## Appendix: Wafer curl on a heated susceptor and the resulting edge cooling

A circular wafer of radius $a$ and thickness $d$ lies above a flat, isothermal susceptor. Cylindrical coordinates $r, z$ have their origin at the centre of the wafer's mid-plane, with $z$ pointing up, away from the susceptor. Heat flows upward with flux $q>0$. The wafer has thermal conductivity $k$ and isotropic linear expansion coefficient $\alpha$, both taken as constant over the temperature differences that occur. The gas between wafer and susceptor has conductivity $k_g$. Elasticity is linear and deflections are positive upward. The edge drop $\Delta$ is the temperature of the wafer at its centre minus that at its edge, so $\Delta>0$ means a cold edge.

Problems 1 and 2 derive the lift of the edge and the edge drop for a weightless wafer carrying a uniform flux. Problems 3 to 5 each relax one premise: the absence of lateral conduction, the fixed flux through a purely conducting gap, and the absence of weight. Problem 6 applies the results to a silicon wafer in hydrogen.

### Problem 1. The shape of a free wafer carrying a uniform flux

A uniform flux $q$ crosses the wafer from the lower to the upper face, and no heat leaves through the rim. No forces act on the wafer. Find its shape and the height by which its edge rises above its centre.

**Solution.** In the steady state Fourier's law gives $dT/dz=-q/k$, so the temperature relative to the mid-plane is

$$T(z)-T(0)=-\frac{q}{k}\,z .$$

The lower face is the hotter one. If every volume element could expand freely, the strain would be the same in all directions,

$$\varepsilon_{rr}=\varepsilon_{\varphi\varphi}=\varepsilon_{zz}=-\frac{\alpha q}{k}\,z,\qquad \varepsilon_{rz}=0 .$$

Such a state is possible if a continuous displacement field produces these strains. Displacements are counted from the wafer at the uniform temperature $T(0)$. The field

$$u_r=-\frac{\alpha q}{k}\,r z,\qquad u_z=\frac{\alpha q}{2k}\,(r^2-z^2)$$

does so. Its derivatives are

$$\frac{\partial u_r}{\partial r}=\frac{u_r}{r}=\frac{\partial u_z}{\partial z}=-\frac{\alpha q}{k}z,$$

$$\frac{\partial u_r}{\partial z}+\frac{\partial u_z}{\partial r}=-\frac{\alpha q}{k}r+\frac{\alpha q}{k}r=0 .$$

The total strain equals the free thermal strain everywhere, so the stress vanishes everywhere. Equilibrium and the force-free condition on all surfaces are then satisfied. By the uniqueness theorem of linear elasticity, this is the solution up to a rigid motion.

At every level $z$ the height relative to the axis is

$$w(r)=\frac{\alpha q}{2k}\,r^2 .$$

The wafer becomes a shallow bowl with curvature $\alpha q/k$, and its edge rises by

$$\boxed{\,w_a=\frac{\alpha q a^2}{2k}\,}$$

Neither the thickness nor the elastic constants enter. The thickness cancels because a thicker wafer has a larger temperature difference between its faces, in proportion to the distance between them.

### Problem 2. The edge drop across the gas gap

The curled wafer of Problem 1 is separated from the susceptor at its centre by a gap $g_0\ge 0$. Heat crosses the gap by vertical conduction through the gas alone. The flux has the same value $q$ at every radius, and lateral conduction in the wafer is neglected. Find the edge drop and the drop averaged over the wafer's area.

**Solution.** The gap at radius $r$ is $g_0+w(r)$. With the susceptor at temperature $T_s$, the lower face of the wafer has the temperature

$$T_{\text{low}}(r)=T_s-\frac{q}{k_g}\left[g_0+\frac{\alpha q}{2k}r^2\right].$$

The upper face is colder than the lower one by $qd/k$, which does not depend on $r$. Both faces therefore show the same drop relative to the centre, and $g_0$ cancels from it:

$$\theta(r)=\frac{q\,w(r)}{k_g}=\frac{\alpha q^2 r^2}{2k k_g}.$$

At the edge this becomes

$$\boxed{\,\Delta_0=\frac{\alpha q^2a^2}{2k k_g}\,}$$

The flux appears squared: one factor $q$ bends the wafer, and the other drives heat across the gap that the bending has opened. The area average is

$$\frac{1}{\pi a^2}\int_0^a\theta(r)\,2\pi r\,dr=\frac{\alpha q^2a^2}{4k k_g}=\frac{\Delta_0}{2}.$$

### Problem 3. Lateral conduction in the wafer

Keep the shape of Problem 1 and the uniform flux $q$ leaving the upper face, and set $g_0=0$. Now let heat also flow radially inside the wafer, with an insulated rim. The temperature difference between mid-plane and lower face is held at its uniform value $qd/(2k)$, so that one function $\theta(r)$ describes the drop at every level. Find the edge drop.

**Solution.** The gas supplies the flux $k_g\theta/w$ to the lower face. The heat flowing outward through a cylinder of radius $r$ is $2\pi r d\,k\,\theta'(r)$, because the temperature falls as $\theta$ grows. The heat balance of a ring is

$$k d\left(\theta''+\frac{\theta'}{r}\right)=\frac{k_g\theta}{w(r)}-q,\qquad w(r)=\frac{\alpha q}{2k}r^2 .$$

Since $w\propto r^2$, this is an Euler equation, and powers of $r$ solve it. For the homogeneous part, $\theta\propto r^{m}$ gives

$$m^2=\frac{2k_g}{\alpha q d}.$$

Take $m>2$. A particular solution is $Cr^2$. Inserting it gives

$$4kdC=\frac{2k k_g}{\alpha q}C-q\quad\Rightarrow\quad C=\frac{\Delta_0/a^2}{1-4/m^2}.$$

The power $r^{-m}$ diverges at the centre and is dropped. The insulated rim requires $\theta'(a)=0$, which fixes the coefficient of $r^m$:

$$\theta(r)=\frac{\Delta_0}{1-4/m^2}\left[\frac{r^2}{a^2}-\frac{2}{m}\left(\frac{r}{a}\right)^m\right].$$

At $r=a$ the bracket equals $1-2/m$. This factor cancels against $1-4/m^2=(1-2/m)(1+2/m)$, which leaves

$$\boxed{\,\Delta_L=\frac{\Delta_0}{1+2/m},\qquad m=\sqrt{\frac{2k_g}{\alpha q d}}\,}$$

Lateral conduction lowers the edge drop. The reduction factor depends on neither the radius nor the conductivity of the wafer. The term $(r/a)^m$ has fallen to $1/e$ of its rim value at $r=a\,e^{-1/m}$, so for large $m$ it is confined to a rim zone of width close to $a/m$.

### Problem 4. Flux changes and radiation across the gap

The upper face emits as a grey body of emissivity $\epsilon$ and receives no radiation back. At the centre, where the wafer touches the susceptor, its temperature is $T_c$. The lower face has the same emissivity, and the susceptor has emissivity $\epsilon_s$. Both are opaque, diffuse and grey, and the gas is transparent. The gap has the shape found in Problem 1 for the central flux $q_0=\epsilon\sigma T_c^4$, with $\sigma$ the Stefan–Boltzmann constant. Lateral conduction is neglected. In the radiation terms the susceptor has temperature $T_c$ and both wafer faces have temperature $T_c-\theta$. Find the edge drop to first order in $\theta/T_c$ in these terms.

**Solution.** For parallel grey plates the exchange factor is

$$F=\left(\frac1\epsilon+\frac1{\epsilon_s}-1\right)^{-1}.$$

The balance at the edge, where the gap is $w_a=\alpha q_0a^2/(2k)$, reads

$$\frac{k_g\theta}{w_a}+F\sigma\left[T_c^4-(T_c-\theta)^4\right]=\epsilon\sigma(T_c-\theta)^4 .$$

To first order $(T_c-\theta)^4=T_c^4-4T_c^3\theta$. With the coefficients $H_r=4\epsilon\sigma T_c^3$ for emission from the top and $H_s=4F\sigma T_c^3$ for exchange across the gap, the balance becomes

$$\left(\frac{k_g}{w_a}+H_s+H_r\right)\theta=q_0 .$$

Since $\Delta_0=q_0w_a/k_g$, the edge drop is

$$\boxed{\,\Delta_R=\frac{\Delta_0}{1+(H_r+H_s)\,w_a/k_g}\,}$$

Both radiation terms reduce the drop: a colder edge emits less, and it receives extra heat from the susceptor.

### Problem 5. The weight of the wafer

The wafer now has density $\rho$ and rests on a small boss at the centre of the susceptor, treated as a point support of height $g_0$. Treat the wafer as a thin isotropic plate with Young's modulus $E$ and Poisson ratio $\nu$. The flux is again uniform, and heat crosses the gap by gas conduction alone. Find the edge lift and the edge drop.

**Solution.** The load per area is $p=\rho g d$, with $g$ the acceleration of gravity, and the bending stiffness is $D=Ed^3/[12(1-\nu^2)]$. In linear plate theory the deflections due to heat and weight add. The deflection $w_g$ due to weight obeys

$$D\,\nabla^4w_g=-p\qquad(r>0).$$

With $w_g(0)=0$ and a finite slope at the centre, the axisymmetric solution has the form

$$w_g=-\frac{p r^4}{64D}+A r^2+B r^2\ln\frac ra .$$

At the free edge the shear force vanishes, $\frac{d}{dr}\nabla^2w_g=0$, which gives

$$-\frac{pa}{2D}+\frac{4B}{a}=0\quad\Rightarrow\quad B=\frac{pa^2}{8D}.$$

The radial bending moment vanishes there too, $w_g''+\nu w_g'/a=0$, which gives

$$-\frac{(3+\nu)pa^2}{16D}+2(1+\nu)A+(3+\nu)B=0\quad\Rightarrow\quad A=-\frac{(3+\nu)\,pa^2}{32(1+\nu)D}.$$

At $r=a$ the logarithm vanishes, and the edge sinks by

$$S=-w_g(a)=\frac{pa^4}{64D}\,\frac{7+3\nu}{1+\nu}.$$

The edge therefore stands above the centre by $w_a-S$. By the argument of Problem 2, the height of the boss cancels from the drop:

$$\boxed{\,\Delta_W=\frac{q}{k_g}\left(\frac{\alpha q a^2}{2k}-\frac{pa^4}{64D}\,\frac{7+3\nu}{1+\nu}\right)}$$

This holds if the wafer touches nothing but the boss. The condition needs a check, because near the centre the term $r^2\ln(r/a)$ outweighs the thermal term $\propto r^2$ and the profile first dips below the height of the centre. The boss must be higher than this dip.

### Problem 6. A silicon wafer at epitaxy temperature in hydrogen

A silicon wafer of diameter 200 mm and thickness 0.725 mm has a central temperature of 1050 °C in hydrogen. The model uses these assumed parameters at that temperature:

- wafer: $\alpha=$ 4.5 ppm/K, $k=$ 25 W/(m K), $\epsilon=$ 0.7, $\rho=$ 2300 kg/m³, $E=$ 150 GPa, $\nu=$ 0.25;
- gas: $k_g=$ 0.5 W/(m K);
- susceptor: $\epsilon_s=$ 0.8, and for the case with weight a boss of height 0.01 mm.

The acceleration of gravity is 9.81 m/s². The flux is the radiation emitted by the upper face, without return radiation and without heat transfer to the hydrogen above.

(a) Find the edge lift and the edge drop for the weightless wafer with uniform flux.
(b) Find how each premise relaxed in Problems 3 to 5 changes the drop.
(c) Find the drop of part (a) at 1000 °C, with the same material parameters.
(d) Find the susceptor shape that removes the drop of part (a) at 1050 °C, and the drop that this susceptor leaves at 1000 °C.

**Solution.** (a) With 0 °C at 273.15 K, the absolute temperature is 1323.15 K, and the emitted flux is

$$q=\epsilon\sigma T_c^4,$$

which equals 12.2 W/cm². The faces of the wafer differ in temperature by $qd/k=$ 3.53 K. The radius of curvature is $k/(\alpha q)=$ 45.7 m, and the edge lift is $w_a=$ 0.109 mm. Across the gas this lift produces

$$\Delta_0=\frac{\alpha q^2a^2}{2kk_g},$$

which equals **26.6 K**. This is the result for the model wafer with the assumed parameters.

(b) For lateral conduction the exponent is $m=$ 50.2, which satisfies $m>2$. The rim term falls to $1/e$ within 1.97 mm of the edge.

For radiation the coefficients are $H_r=$ 368 W/(m² K) and $H_s=$ 313 W/(m² K). The balance of Problem 4 with its full fourth powers gives a drop of 23.3 K, which agrees with the first-order formula to within one percent.

For the weight, the edge sinks by $S=$ 0.0312 mm. The profile has its lowest point at $r=$ 7.66 mm, where it lies 118 nm below the centre. This is less than the height of the boss, so the wafer touches nothing else.

The first row below repeats the result of part (a); each of the other rows relaxes one of its premises and keeps the rest.

| Case | Edge drop (K) |
|---|---|
| Weightless wafer, uniform flux, no lateral conduction | 26.6 |
| With lateral conduction | 25.6 |
| With flux changes and radiation across the gap | 23.2 |
| With weight, on the central boss | 19.1 |

All three effects lower the drop. In this model the weight lowers it most and lateral conduction least.

The wafer diameter is varied in the plot of the four edge drops, with the thickness held at 0.725 mm, the central temperature at 1050 °C and the material parameters unchanged; the case with weight is drawn for contact with the boss alone. The drop of the weightless wafer with uniform flux grows as $a^2$, and lateral conduction lowers it by the same factor at every diameter. The curve with weight flattens towards large diameters, because the sag $S$ grows as $a^4$ but the thermal lift $w_a$ only as $a^2$.

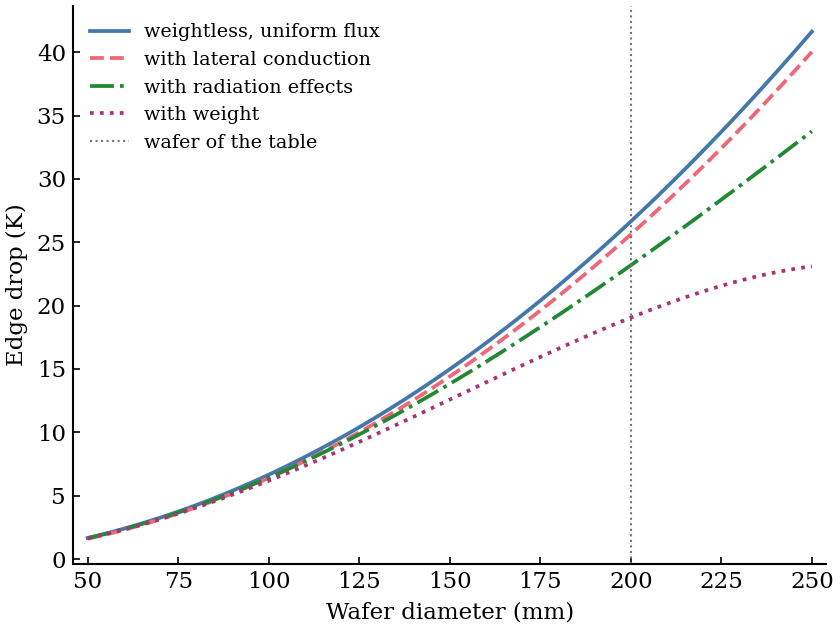

(c) With constant material parameters $q\propto T_c^4$, and $\Delta_0\propto q^2$ gives

$$\Delta_0\propto T_c^8 .$$

At 1000 °C the drop is 19.6 K, a fraction 0.735 of its value at 1050 °C.

(d) The drop vanishes if the gap has the same width at every radius. The susceptor surface must then follow the wafer and rise from its centre as

$$w_s(r)=\frac{\alpha q r^2}{2k},$$

which reaches 0.109 mm at the wafer's edge. At another flux $q'$ the wafer has the curvature $\alpha q'/k$ while the susceptor keeps its shape. The gap at the edge minus the gap at the centre is $\alpha(q'-q)a^2/(2k)$, and the edge drop becomes

$$\Delta'=\frac{\alpha q'(q'-q)a^2}{2kk_g}.$$

At 1000 °C the flux $q'$ is smaller than $q$, so $\Delta'$ is negative: the edge is hotter than the centre by 3.26 K. The shaped susceptor thus removes the drop at its design flux, and below that flux it reverses the sign.